\section*{Step-flow removal on a miscut wafer}

A crystal surface tilted slightly from a terrace plane is modelled as a staircase of flat terraces separated by steps. In the model of catalyst-referred etching used here, dissolution takes material from the step edges, the terraces do not dissolve, and no new pits open. The problems below derive the resulting removal rate and apply it to a sapphire wafer. At each \emph{Predict}, cover the lines that follow and commit to an answer.

\paragraph{Conventions.} The $x$ axis lies in the terrace plane, perpendicular to the straight step edges, and points toward the higher terraces. The $z$ axis is the outward normal of the terraces. All steps rise in the $+x$ direction. Etching makes every edge retreat toward $+x$ at the same constant lateral speed $u>0$. The miscut $\theta$, with $0<\theta<90^\circ$, is the angle between the mean surface and the terrace plane. The removal rate $v$ is the loss of height along $z$ per unit time at fixed $x$, averaged over many step passages.

\subsection*{Problem 1: From tilt to terrace width}

A regular staircase has step height $s$ and terrace width $w$, measured along $x$. Express $w$ through $s$ and $\theta$.

\paragraph{Solution.} Mark the midpoint of each terrace. From one mark to the next the surface runs $w$ along $x$ and rises $s$ along $z$. The marks therefore lie on a straight line, which gives the mean surface its slope:
\begin{equation}
\tan\theta=\frac{s}{w},\qquad w=\frac{s}{\tan\theta}.
\label{eq:width}
\end{equation}

\emph{Predict:} the tilt stays fixed and the step height is halved. What happens to the number of steps per unit length?

It doubles, because that number is $1/w=\tan\theta/s$. Lower steps are more numerous in the same proportion as they are lower. The next problem turns this into a statement about removal.

\subsection*{Problem 2: Watching one point}

Fix a position $x_0$ and let the regular staircase retreat for a time $t$. Find the depth removed at $x_0$ and the long-time removal rate.

\paragraph{Solution.} Each edge that passes $x_0$ replaces a higher terrace by the next lower one, so it removes a depth $s$. The task is to count the edges.

\emph{Predict:} where were the edges at the start, if they pass $x_0$ within the time $t$?

They started on the lower side of $x_0$, within a distance $ut$. Edges have spacing $w$, so the number $N$ of them in an interval of length $ut$ differs from $ut/w$ by less than one. The removed depth $D=sN$ then obeys
\begin{equation}
\left|D-\frac{s\,u\,t}{w}\right|<s .
\label{eq:bound}
\end{equation}
Divide by $t$ and let $t$ grow. The right-hand side tends to zero, and equation~(\ref{eq:width}) replaces $s/w$:
\begin{equation}
v=\lim_{t\to\infty}\frac{D}{t}=\frac{s\,u}{w}=u\tan\theta .
\label{eq:law}
\end{equation}
This is the miscut law. The step height has cancelled: at fixed $u$ and $\theta$, a higher step removes more per passage but passes less often.

\subsection*{Problem 3: Unequal steps}

Now let the staircase be irregular. A pattern of $K$ steps with heights $s_1,\dots,s_K$ and arbitrary spacings repeats after a lateral length $L$. All edges still move at speed $u$. Does the law survive?

\emph{Predict:} does gathering the same steps into closely spaced groups raise the removal rate, lower it, or leave it alone?

\paragraph{Solution.} The surface rises by the sum of the step heights over the length $L$, so the mean tilt satisfies
\begin{equation}
\tan\theta=\frac{1}{L}\sum_{j=1}^{K}s_j .
\label{eq:meantilt}
\end{equation}
During a time $L/u$ the pattern moves by one repeat length, and each of its $K$ steps passes a fixed point once. The depth removed in that time is the sum of the heights. Hence
\begin{equation}
v=\frac{\sum_j s_j}{L/u}=u\,\frac{\sum_j s_j}{L}=u\tan\theta .
\label{eq:irregular}
\end{equation}
The spacings do not enter, so grouping the steps leaves the average rate alone as long as every edge keeps the speed $u$. What changes is the rhythm: depth is lost in bursts when a group passes.

\subsection*{Problem 4: A tilt that varies along the wafer}

Smooth the staircase into a mean profile $z=h_0(x)$ with local slope $h_0'(x)=\tan\theta_0(x)>0$. Find the profile at time $t$ and the depth removed at $x$.

\paragraph{Solution.} Every edge has moved by $ut$ toward $+x$, and the terraces between the edges have kept their heights. The profile is therefore the old one, shifted:
\begin{equation}
h(x,t)=h_0(x-ut).
\label{eq:shift}
\end{equation}
The removed depth is the difference between the old and new heights,
\begin{equation}
D(x,t)=h_0(x)-h_0(x-ut)=\int_{x-ut}^{x}\tan\theta_0(x')\,dx' .
\label{eq:depth}
\end{equation}
Differentiating equation~(\ref{eq:shift}) gives the local rate
\begin{equation}
-\frac{\partial h}{\partial t}=u\,h_0'(x-ut)=u\tan\theta(x,t),
\label{eq:local}
\end{equation}
where $\theta(x,t)=\theta_0(x-ut)$ is the tilt present at $x$ at time $t$. The miscut law thus holds point by point for the smoothed profile.

\emph{Predict:} steeper regions lose height faster. Does this flatten the variation of tilt?

It does not. Equation~(\ref{eq:shift}) moves the whole profile sideways without changing its form, so the variation of tilt travels at speed $u$ and keeps its amplitude.

\subsection*{Problem 5: Which normal?}

The rate $v$ is measured along the terrace normal. Find the rate $v_n$ at which a uniformly tilted mean surface recedes along its own normal.

\emph{Predict:} is $v_n$ larger or smaller than $v$?

\paragraph{Solution.} The mean surface $z=x\tan\theta$ has the outward unit normal $(-\sin\theta,\cos\theta)$ in the $(x,z)$ plane. In time $t$ the surface is displaced by $(ut,0)$. The component of this displacement along the outward normal is $-ut\sin\theta$, and the minus sign means recession. Therefore
\begin{equation}
v_n=u\sin\theta=v\cos\theta .
\label{eq:normal}
\end{equation}
Since $\cos\theta<1$, $v_n$ is smaller than $v$. The tangent belongs to the terrace normal and the sine to the normal of the mean surface.

\subsection*{Problem 6: What ``at fixed $u$'' carries}

Suppose that the chemistry fixes a different quantity: the volume $q$ removed per unit time and unit length of step edge. How does the removal rate of the regular staircase depend on step height now?

\emph{Predict:} will the step height still cancel?

\paragraph{Solution.} An edge of height $s$ retreating at speed $u$ sweeps out the volume $su$ per unit time and unit length. Setting $su=q$ gives $u=q/s$. The miscut law then yields
\begin{equation}
v=u\tan\theta=\frac{q}{s}\tan\theta .
\label{eq:fixedq}
\end{equation}
At fixed $q$ the rate falls as $1/s$. Equation~(\ref{eq:law}) still holds, but $u$ itself has become a function of $s$. The independence of step height therefore rests on the premise that steps of different heights retreat at the same speed.

\subsection*{Problem 7: The sapphire wafer}

A sapphire wafer has a miscut of 0.2 degrees from the basal plane, perpendicular to the $c$ axis, which is taken as the terrace plane. The lattice constant is $c=$ 12.991 \AA{} (compiled value, F. Lallet 2009, room temperature presumed). Assume a lateral step speed of 10 nm/s. Compare two assumed step heights, $c/6$ and $c$, both retreating at this speed.

(a) Find the terrace width, the interval between step passages and the removal rate for each height.

(b) Find the depth removed in 600 s.

(c) Two patches of the wafer have uniform tilts that lie an assumed 0.02 degrees below and above the nominal miscut. How far apart are their removed depths after the same time?

\emph{Predict:} which column of the table in part (a) will have equal entries?

\paragraph{Solution to (a).} Equation~(\ref{eq:width}) gives $w$, the interval between passages is $w/u$, and the rate is $s$ divided by that interval.

\begin{center}
\begin{tabular}{lcccc}
\hline
Step & $s$ (nm) & $w$ (nm) & $w/u$ (s) & $v$ (nm/s)\\
\hline
$c/6$ & 0.217 & 62.0 & 6.20 & 0.0349\\
$c$ & 1.30 & 372 & 37.2 & 0.0349\\
\hline
\end{tabular}
\end{center}

The last column has equal entries. The higher steps stand farther apart and pass less often by the same factor by which each removes more. The direct route gives the same rate without any step height:
\begin{equation}
v=u\tan\theta .
\label{eq:apply}
\end{equation}
Its value is 0.0349 nm/s. These rates belong to the model with the assumed $u$; the lattice constant sets the terrace widths and the passage intervals, not the rate.

The plot below shows the removal rate against step height at a miscut of 0.2 degrees, once for the common speed $u=$ 10 nm/s and once for the fixed $q$ of Problem 6, chosen so that both rates agree at $s=c/$6. At fixed $u$ the rate is level, whereas at fixed $q$ it falls as $1/s$ and reaches only 0.00582 nm/s at $s=c$.

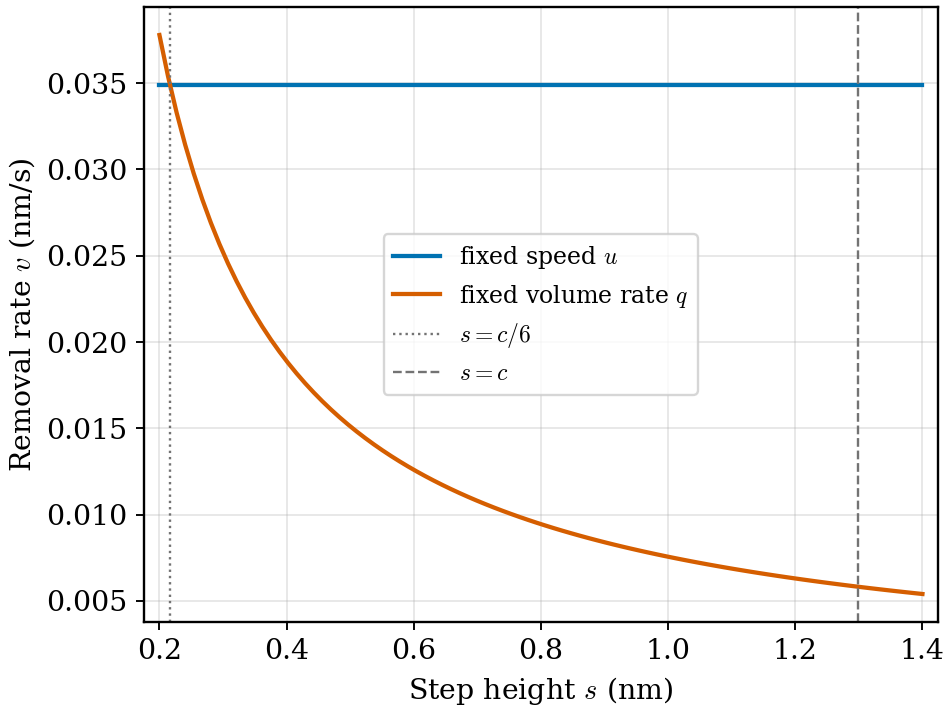

\paragraph{Solution to (b).} The mean depth is $vt=$ 20.9 nm. By the bound~(\ref{eq:bound}), the depth at any one point of a regular staircase differs from this by less than one step height, which is 0.217 nm for the lower steps.

\paragraph{Solution to (c).} Write $\delta$ for the deviation in tilt, in radians. In this time the edges travel $ut=$ 6 micrometres. Choose points that lie farther than this from the lower boundary of their patch, so that the integral in equation~(\ref{eq:depth}) stays inside the patch. The depths then differ by
\begin{equation}
\Delta D=ut\left[\tan(\theta+\delta)-\tan(\theta-\delta)\right].
\label{eq:spread}
\end{equation}
This is 4.19 nm.

\emph{Predict:} can the relative spread be found without knowing $u$ or $t$?

Yes. Both $\Delta D$ and $vt$ are proportional to $ut$, so their ratio contains the angles alone. To first order in $\delta$ it follows from the logarithmic derivative of the miscut law at fixed $u$:
\begin{equation}
\frac{1}{v}\frac{dv}{d\theta}=\frac{1}{\sin\theta\cos\theta}=\frac{2}{\sin 2\theta},
\qquad
\frac{\Delta D}{vt}\approx\frac{4\delta}{\sin 2\theta}.
\label{eq:relative}
\end{equation}
For this wafer the ratio is 20.0 percent. With a common lateral step speed, a spread in miscut becomes a spread in removed depth, whatever the height of the steps.